# The quantum instanton rate expression

## Conventions and statement

A particle of mass $m$ moves along a coordinate $q$ with the Hamiltonian $H=p^2/2m+V(q)$. The barrier $V\ge0$ is smooth and vanishes rapidly as $q\to\pm\infty$, so there are no bound states. Reactants arrive from the left in thermal equilibrium at $\beta=1/k_BT$. With $Q_r$ their partition function and $k$ the rate constant, the product $kQ_r$ is the thermal reactive flux, an inverse time.

Two dividing surfaces, which in one dimension are points, stand at $q_1$ and $q_2$. Their density and flux operators are

$$D_i=\delta(q-q_i),\qquad F_i=\frac{pD_i+D_ip}{2m},$$

with both fluxes counted positive to the right. With $\tau=\beta\hbar/2$, $z=\tau+it$ and $U(z)=e^{-zH/\hbar}$, define the flux–flux and delta–delta correlation functions

$$C_{ff}(t)=\operatorname{tr}\left[F_1U(z^*)F_2U(z)\right],\qquad C_{dd}(t)=\operatorname{tr}\left[D_1U(z^*)D_2U(z)\right].\tag{1}$$

The quantum instanton expression, to be derived twice, is

$$kQ_r\approx C_{ff}(0)\,\frac{\sqrt\pi}{2}\,\frac{\hbar}{\Delta H},\qquad \Delta H^2=-\frac{\hbar^2\,C_{dd}''(0)}{2\,C_{dd}(0)},\tag{2}$$

where the primes denote time derivatives and $\Delta H^2>0$ is a premise. The surfaces are placed at a stationary point of $K_0(q_1,q_2)=\langle q_1|e^{-\beta H/2}|q_2\rangle$.

Both correlation functions follow from the kernel $K(z)=\langle q_1|U(z)|q_2\rangle$. Because $H$ is real, $K$ is symmetric in $q_1$ and $q_2$, and $K(z^*)=K(z)^*$. The Feynman–Kac formula shows that $K_0=K(\tau)$ is positive. Write $\partial_i=\partial/\partial q_i$, and define $\langle q_i'|$ by $\langle q_i'|\psi\rangle=\psi'(q_i)$. Then

$$F_i=\frac{\hbar}{2im}\Big(|q_i\rangle\langle q_i'|-|q_i'\rangle\langle q_i|\Big),$$

and the four terms of the flux trace form two complex-conjugate pairs:

$$C_{ff}(t)=\frac{\hbar^2}{2m^2}\operatorname{Re}\left[K^*\partial_1\partial_2K-\partial_1K^*\,\partial_2K\right],\qquad C_{dd}(t)=|K|^2.\tag{3}$$

Reversing $t$ exchanges $K$ and $K^*$, so both functions are real and even. With the abbreviation $\mathcal B[f]=f\,\partial_1\partial_2f-\partial_1f\,\partial_2f$, their initial values are

$$C_{ff}(0)=\frac{\hbar^2}{2m^2}\,\mathcal B[K_0],\qquad C_{dd}(0)=K_0^2.\tag{4}$$

## First derivation: steepest descent in time

The Miller–Schwartz–Tromp formula gives the thermal rate of this scattering problem as

$$kQ_r=\frac12\int_{-\infty}^{\infty}C_{ff}(t)\,dt.\tag{5}$$

It holds for any two positions of the surfaces. Moving the second surface changes $F_2$ by $\pm(i/\hbar)[H,\Pi]$, where $\Pi$ projects on the interval swept out. The integrand then changes by the time derivative of the correlation function of $F_1$ and $\Pi$. Without bound states every wave packet leaves that interval, so this correlation vanishes as $t\to\pm\infty$ and the integral is unchanged. The same argument applies to the first surface.

Steepest descent requires the integrand to be divided into an exponential and a prefactor. Put $K=e^{\phi(z)}$. Each derivative of $K$ in (3) is $K$ times derivatives of $\phi$, so $C_{ff}$ contains $|K|^2$ as a factor:

$$C_{ff}(t)=R(t)\,e^{\phi(\tau+it)+\phi(\tau-it)},\qquad R(t)=\frac{C_{ff}(t)}{C_{dd}(t)}.$$

The exponent is $\ln C_{dd}(t)$. In its Taylor series the odd powers of $t$ cancel:

$$\ln C_{dd}(t)=2\phi(\tau)-\phi''(\tau)\,t^2+\frac{1}{12}\phi''''(\tau)\,t^4-\dots\tag{6}$$

Thus $t=0$ is a saddle point in the complex $t$ plane. Differentiating (6) twice and using $C_{dd}'(0)=0$ gives $C_{dd}''(0)/C_{dd}(0)=-2\phi''(\tau)$. The quantity defined in (2) is therefore

$$\Delta H^2=\hbar^2\phi''(\tau)=\hbar^2\,\frac{\partial^2\ln K_0}{\partial\tau^2}.$$

For $\Delta H^2>0$ the exponent has a minimum at the saddle along the imaginary $t$ axis and a maximum along the real axis. The real axis is then the direction of steepest descent, and the contour in (5) needs no deformation.

The leading steepest-descent term rests on two premises.

- **A1.** The prefactor $R(t)$, which is even and so has no linear term, is replaced by $R(0)$.
- **A2.** The exponent (6) is cut off after the quadratic term.

Premise A1 turns (5) into

$$kQ_r\approx C_{ff}(0)\int_0^\infty\frac{C_{dd}(t)}{C_{dd}(0)}\,dt,\tag{7}$$

and A2 makes the remaining integral Gaussian:

$$kQ_r\approx C_{ff}(0)\int_0^\infty e^{-\Delta H^2t^2/\hbar^2}dt=C_{ff}(0)\,\frac{\sqrt\pi}{2}\,\frac{\hbar}{\Delta H}.$$

This is (2). Both $C_{ff}(0)$ and $\Delta H$ are obtained from $K_0$ and its derivatives, so the result requires no propagation in real time.

## Second derivation: scattering states and energy moments

This route starts from the stationary Schrödinger equation and does not use (5). At each energy $E>0$ there are two scattering states, $\psi_L$ incident from the left and $\psi_R$ incident from the right. Normalised to $\delta(E-E')$, their incident waves have the amplitude $N=(m/2\pi\hbar p_E)^{1/2}$, where $p_E=\sqrt{2mE}$. Far to the right of the barrier,

$$\psi_L=NA\,e^{ip_Eq/\hbar},\qquad \psi_R=N\left(e^{-ip_Eq/\hbar}+B\,e^{ip_Eq/\hbar}\right),$$

with transmission amplitude $A$ and reflection amplitude $B$. The incident flux per unit energy is $N^2p_E/m=1/2\pi\hbar$, and a fraction $P(E)=|A|^2$ of it is transmitted. The Boltzmann-weighted sum is

$$kQ_r=\frac{1}{2\pi\hbar}\int_0^\infty e^{-\beta E}P(E)\,dE.\tag{8}$$

The next step expresses $P$ through quantities at the two surfaces. The spectral density

$$\rho(q_1,q_2;E)=\langle q_1|\delta(E-H)|q_2\rangle=\psi_L(q_1)\psi_L^*(q_2)+\psi_R(q_1)\psi_R^*(q_2)$$

is real, and together with its derivatives it forms a matrix product:

$$\begin{pmatrix}\rho&\partial_2\rho\\ \partial_1\rho&\partial_1\partial_2\rho\end{pmatrix}=\begin{pmatrix}\psi_L&\psi_R\\ \psi_L'&\psi_R'\end{pmatrix}_{q_1}\begin{pmatrix}\psi_L^*&\psi_L'^*\\ \psi_R^*&\psi_R'^*\end{pmatrix}_{q_2}.$$

Taking determinants gives $\mathcal B[\rho]=W(q_1)W(q_2)^*$, where $W=\psi_L\psi_R'-\psi_L'\psi_R$. The Wronskian of two solutions at the same energy is independent of position. Its value on the far right is $W=-2ip_EN^2A/\hbar=-imA/\pi\hbar^2$. Hence, for any $q_1$ and $q_2$,

$$P(E)=\frac{\pi^2\hbar^4}{m^2}\,\mathcal B[\rho].\tag{9}$$

Since $\mathcal B$ is quadratic in its argument, the Boltzmann factor in (8) can be shared between the two factors of $\rho$. Define a weight $w$ by

$$e^{-\beta E/2}\rho(q_1,q_2;E)=K_0(q_1,q_2)\,w(E;q_1,q_2).$$

The left side integrates over $E$ to $K_0$, so $\int w\,dE=1$. The product rule gives $\mathcal B[K_0w]=w^2\mathcal B[K_0]+K_0^2\mathcal B[w]$, because the mixed terms cancel. Inserting this and (9) into (8), and using (4), yields the identity

$$kQ_r=\pi\hbar\,C_{ff}(0)\int w^2\,dE+\frac{\pi\hbar^3K_0^2}{2m^2}\int\mathcal B[w]\,dE.\tag{10}$$

The moments of $w$ are matrix elements of the Boltzmann operator:

$$\int E^n\,w\,dE=\frac{\langle q_1|H^ne^{-\beta H/2}|q_2\rangle}{K_0}.$$

Call the mean $\bar E$ and the variance $\sigma^2$. Inserting the spectral resolution of $H$ twice into (1) gives

$$C_{dd}(t)=K_0^2\iint w(E)\,w(E')\,e^{-i(E-E')t/\hbar}\,dE\,dE'.$$

Two time derivatives bring down $-(E-E')^2/\hbar^2$, and the double average of $(E-E')^2$ is $2\sigma^2$. It follows that $C_{dd}''(0)=-2\sigma^2C_{dd}(0)/\hbar^2$, that is, $\sigma^2=\Delta H^2$. The quantity $\Delta H$ is the energy width of the weight $w$.

Two premises close (10).

- **B1.** The dependence of the normalised weight $w$ on $q_1$ and $q_2$ is dropped, so that $\mathcal B[w]=0$.
- **B2.** The weight $w$ is replaced by the Gaussian, on the whole energy axis, that has the same norm, mean and variance.

Under B1 the second term of (10) vanishes. Under B2,

$$\int w^2\,dE=\frac{1}{2\pi\Delta H^2}\int_{-\infty}^\infty e^{-(E-\bar E)^2/\Delta H^2}dE=\frac{1}{2\sqrt\pi\,\Delta H}.$$

Therefore

$$kQ_r\approx\frac{\pi\hbar\,C_{ff}(0)}{2\sqrt\pi\,\Delta H}=C_{ff}(0)\,\frac{\sqrt\pi}{2}\,\frac{\hbar}{\Delta H},$$

which is again (2).

## Position of the surfaces

The rates (5) and (8) do not depend on $q_1$ and $q_2$, whereas the approximation (2) does. Both routes are completed by the prescription that the exponential factor $C_{dd}(0)=K_0^2$ be unchanged to first order when either surface moves:

$$\partial_1K_0=\partial_2K_0=0.\tag{11}$$

At such a point $C_{ff}(0)=(\hbar^2/2m^2)K_0\,\partial_1\partial_2K_0$.

### Merged and split solutions

Take a symmetric barrier that falls monotonically on both sides of its top $V_0=V(0)$, with $V''(0)=-m\omega^2$. The symmetry $K_0(q_1,q_2)=K_0(-q_2,-q_1)$ makes the derivative across the line $q_2=-q_1=x$ vanish. Every extremum of $K_0(-x,x)$ therefore solves (11). This function is even and positive, and it tends to zero at large $x$ because $V\ge0$ bounds it by the free-particle kernel. We choose $x=0$ when that point is a local maximum, and otherwise the highest maximum at $x>0$.

The first moment of $w$ obeys $\bar EK_0=[-(\hbar^2/2m)\partial_1^2+V(q_1)]K_0$. At the origin this gives $\partial_1^2K_0=(2m/\hbar^2)(V_0-\bar E)K_0$, so the curvature along the line is

$$\frac{d^2K_0}{dx^2}\bigg|_{0}=2\left(\partial_1^2K_0-\partial_1\partial_2K_0\right)=\frac{4m^2C_{ff}(0)}{\hbar^2K_0}\,(\Lambda-1),\qquad \Lambda=\frac{(V_0-\bar E)\,C_{dd}(0)}{m\,C_{ff}(0)}.\tag{12}$$

Here $C_{ff}(0)>0$, since $\partial_1\partial_2K_0$ at the origin is a diagonal element of a positive operator. The surfaces are merged at the barrier top for $\Lambda<1$ and split for $\Lambda>1$.

For the parabolic barrier $V=V_0-m\omega^2q^2/2$, the oscillator kernel continued to imaginary frequency is

$$K=\left(\frac{m\omega}{2\pi\hbar\sin\omega z}\right)^{1/2}\exp\left\{-\frac{V_0z}{\hbar}-\frac{m\omega\left[(q_1^2+q_2^2)\cos\omega z-2q_1q_2\right]}{2\hbar\sin\omega z}\right\}.\tag{13}$$

It exists for $u=\beta\hbar\omega/2<\pi$, that is, above the crossover temperature $T_c=\hbar\omega/2\pi k_B$. It gives $\Lambda=-\cos u$, so the surfaces are merged throughout that range.

### The semiclassical limit

As $\hbar\to0$ at fixed $\tau$ and at fixed end points that are not conjugate to each other, the kernel $K_0$ becomes a sum of Van Vleck terms $(|\partial_1\partial_2S|/2\pi\hbar)^{1/2}e^{-S/\hbar}$. The sum runs over the paths from $q_1$ to $q_2$ of least action $S=\int_0^\tau(m\dot q^2/2+V)\,d\tau'$, where the dot denotes a derivative in imaginary time. These paths are classical motions in the inverted potential, with constant $E=V-m\dot q^2/2$.

Let $\Theta(E)$ be the time between the two turning points at which $V=E$, and suppose that it grows monotonically from $\pi/\omega$ as $E$ falls from $V_0$. The *instanton* is the oscillation of period $\beta\hbar$. Its energy $E_T$ satisfies $\Theta(E_T)=\tau$, so it exists for $T<T_c$. Denote its turning points by $\pm x_T$ and its action over a full period by $S_{\rm inst}$.

A path of least action reverses at most once, because two interior zeros of $\dot q$ would be conjugate points. By symmetry, a path from $-x$ to $x$ with one reversal lasts $\Theta(E)$, with $E<V(x)$. There are two cases.

1. For $T>T_c$, or for $x>x_T$, such a path would last longer than $\tau$. The path is direct, $dS/dx=2m|\dot q(\tau)|>0$, and $K_0$ falls exponentially with $x$.
2. For $T<T_c$ and $0<x<x_T$, a direct path lasts at most $\Theta(V(x))<\tau$. The least action belongs to two half periods of the instanton, one reversing at $-x_T$ and the other at $x_T$. Each has the action $S_{\rm inst}/2$, whatever the value of $x$.

In the second case, a shift $\delta q_1$ at fixed $\tau$ changes the energy by $|\delta E|=|\delta q_1/\dot q(0)\Theta'|$, and hence the final momentum $\partial_2S$ by $|\delta E/\dot q(\tau)|$. Thus $|\partial_1\partial_2S|=1/|\dot q(0)\dot q(\tau)\Theta'|$, and the two paths sum to

$$K_0(-x,x)\simeq\left[\frac{m}{\pi\hbar\,|\Theta'(E_T)|\,\big(V(x)-E_T\big)}\right]^{1/2}e^{-S_{\rm inst}/2\hbar}.\tag{14}$$

This increases with $x$ towards $x_T$, and beyond $x_T$ the first case makes $K_0$ fall. In the semiclassical limit the surfaces therefore coincide at the top for $T>T_c$ and tend to the instanton turning points for $T<T_c$.

## A model of a hydrogen hop on a metal surface

Model the hop of a hydrogen atom, of mass 1.008 amu, between neighbouring sites on the surface of a metal line by one coordinate. The substrate is rigid, and the two sites are represented by the flat regions on either side of the Eckart barrier $V=V_0\operatorname{sech}^2(q/a)$. The assumed parameters are $V_0$ = 0.2 eV and $a$ = 0.5 Å, and all results belong to this model. With $\omega=\sqrt{2V_0/m}/a$ they give $\hbar\omega$ = 81.5 meV and $T_c$ = 150 K.

Put $\varepsilon=\hbar^2/2ma^2$, $E=\varepsilon\nu^2$ and $s^2=V_0/\varepsilon-1/4$. The even and odd hypergeometric scattering states of this barrier give, at $q_1=q_2=0$,

$$\rho\,dE=\frac{\nu\sinh\pi\nu}{4\pi^3a}\,G_{1/4}\,d\nu,\qquad \partial_1\partial_2\rho\,dE=\frac{\nu\sinh\pi\nu}{\pi^3a^3}\,G_{3/4}\,d\nu,$$

$$G_c=\left|\Gamma\!\left(c+\tfrac i2(s+\nu)\right)\Gamma\!\left(c+\tfrac i2(s-\nu)\right)\right|^2,$$

while $\partial_1\rho=\partial_2\rho=0$ by parity. Equation (9) then yields $P=\sinh^2\pi\nu/(\sinh^2\pi\nu+\cosh^2\pi s)$. Integrating the two densities with the factor $e^{-\beta E/2}$ supplies $K_0$, $\partial_1\partial_2K_0$ and the moments of $w$. The table gives rates as $\kappa=2\pi\hbar\beta e^{\beta V_0}kQ_r$, their ratio to the rate of classical transition-state theory.

| $T$ (K) | $\Lambda$ | $\Delta H$ (meV) | $\kappa$ from (2) | $\kappa$ from (8) | (2) divided by (8) |
|---|---|---|---|---|---|
| 400 | -0.459 | 58.6 | 1.59 | 1.31 | 1.22 |
| 200 | 0.427 | 44.4 | 3.48 | 2.82 | 1.24 |
| 130 | 0.948 | 47.7 | 18.5 | 15.1 | 1.23 |

All three rows have $\Lambda<1$ and hence merged surfaces. The criterion $\Lambda=1$ is met at 120 K, so at finite $\hbar$ the surfaces of this model split at a temperature below $T_c$. At 100 K, $\Lambda$ = 1.061 and they are apart.

The criterion (12) for splitting is followed through temperature in the plot, which shows $\Lambda$ for the Eckart barrier with $V_0$ = 0.2 eV and $a$ = 0.5 Å, and $\Lambda=-\cos u$ for the parabolic barrier with the same $\omega$. The parabolic result reaches 1 at $T_c$ = 150 K, where its kernel ceases to exist, and its horizontal continuation to lower temperatures only marks the threshold $\Lambda=1$. The Eckart curve rises more slowly on cooling and crosses that threshold at 120 K, with the surfaces merged above this temperature and split below it.

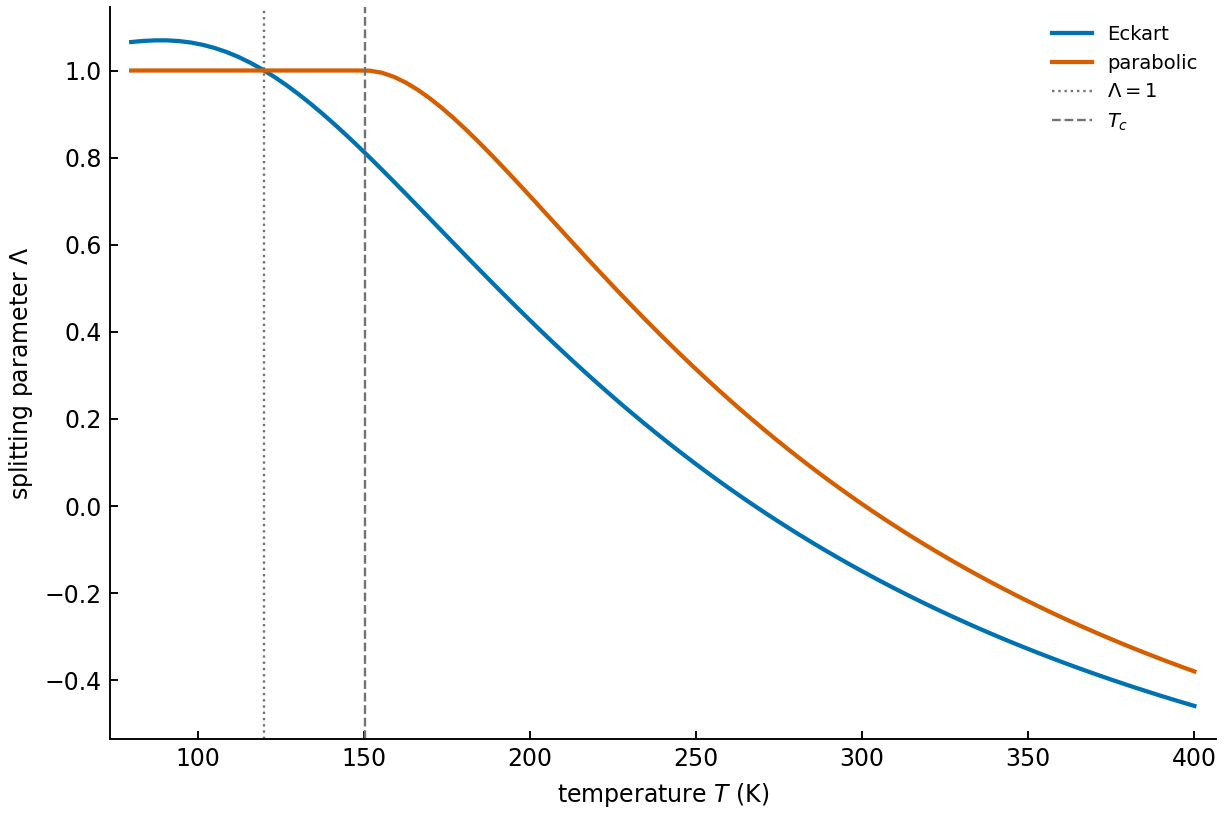

For this barrier $\Theta(E)=(\pi/\omega)\sqrt{V_0/E}$, which gives $E_T=V_0(T/T_c)^2$ and $\cosh(x_T/a)=T_c/T$. The turning points, the semiclassical limit of the split surfaces, lie at ±0.483 Å at 100 K and at ±0.883 Å at 50 K.

## What each route assumes

Both routes take one coordinate with Hamiltonian dynamics, a barrier without bound states, thermal reactants and $\Delta H^2>0$. For merged surfaces $w$ is non-negative and spread over a continuum, so its variance is positive. For split surfaces $\rho$ can change sign, and $\Delta H^2>0$ remains a premise.

Neither derivation uses (11) in its algebra: that condition selects the positions at which the approximations are made. The symmetry of the barrier enters the analysis of merging and splitting. The limit $\hbar\to0$ and the monotonic $\Theta(E)$ enter the identification of the surfaces with turning points.

| | Time route | Energy route |
|---|---|---|
| Starting point | flux correlation formula (5) | transmitted flux (8) and the Wronskian |
| Factorisation | A1: $C_{ff}/C_{dd}$ is constant in time | B1: $w$ is independent of the surface positions |
| Gaussian form | A2: $\ln C_{dd}$ is quadratic in $t$ | B2: $w$ is Gaussian in $E$ |
| Meaning of $\Delta H$ | $\hbar/\Delta H$ is the decay time of $C_{dd}$ | $\Delta H$ is the width of $w$ |

The two sets of premises are connected by

$$K(\tau+it)=K_0\int w(E)\,e^{-iEt/\hbar}\,dE.$$

If B1 holds, the integral does not depend on the surface positions. Both functions in (3) then carry its squared modulus as their common time factor, so B1 implies A1. Parseval's theorem gives

$$\int_0^\infty\frac{C_{dd}(t)}{C_{dd}(0)}\,dt=\pi\hbar\int w^2\,dE,$$

so (7) equals the first term of (10). The error of A1 in the rate is thus the term that B1 discards.

The cumulants of $w$ are $c_n=(-\hbar)^n\phi^{(n)}(\tau)$. Premise B2 sets all of them to zero for $n\ge3$. Premise A2 discards the even ones with $n\ge4$; the odd ones do not appear in (6). Hence B2 implies A2.

The parabolic barrier separates the effects of the two steps. Inserting (13) into (3) at $q_1=q_2=0$ gives

$$\frac{C_{dd}(t)}{C_{dd}(0)}=\frac{\sin u}{(\sin^2u+\sinh^2\omega t)^{1/2}},\qquad C_{ff}(t)=\frac{\omega^2e^{-\beta V_0}}{4\pi}\,\frac{\sin u\,\cosh\omega t}{(\sin^2u+\sinh^2\omega t)^{3/2}},$$

and so $\Delta H=\hbar\omega/(\sqrt2\sin u)$. The substitution $y=\sinh\omega t$ evaluates (5), and $\sinh\omega t=\cot\theta$ evaluates (7). In units of $C_{ff}(0)\sin u/\omega=\omega e^{-\beta V_0}/(4\pi\sin u)$, the three expressions for $kQ_r$ are

$$\text{(5):}\ \ 1,\qquad\quad \text{(7):}\ \ \mathbf K(\cos^2u),\qquad\quad \text{(2):}\ \ \sqrt{\pi/2},$$

where $\mathbf K(\mu)=\int_0^{\pi/2}(1-\mu\sin^2\theta)^{-1/2}d\theta\ge\pi/2$ is the complete elliptic integral. For this barrier the factorisation raises the rate by a factor of at least $\pi/2$, and the Gaussian step lowers it by the factor $\sqrt{\pi/2}/\mathbf K(\cos^2u)$. Their product is $\sqrt{\pi/2}$ = 1.253 at every temperature above $T_c$, including the classical limit $u\to0$.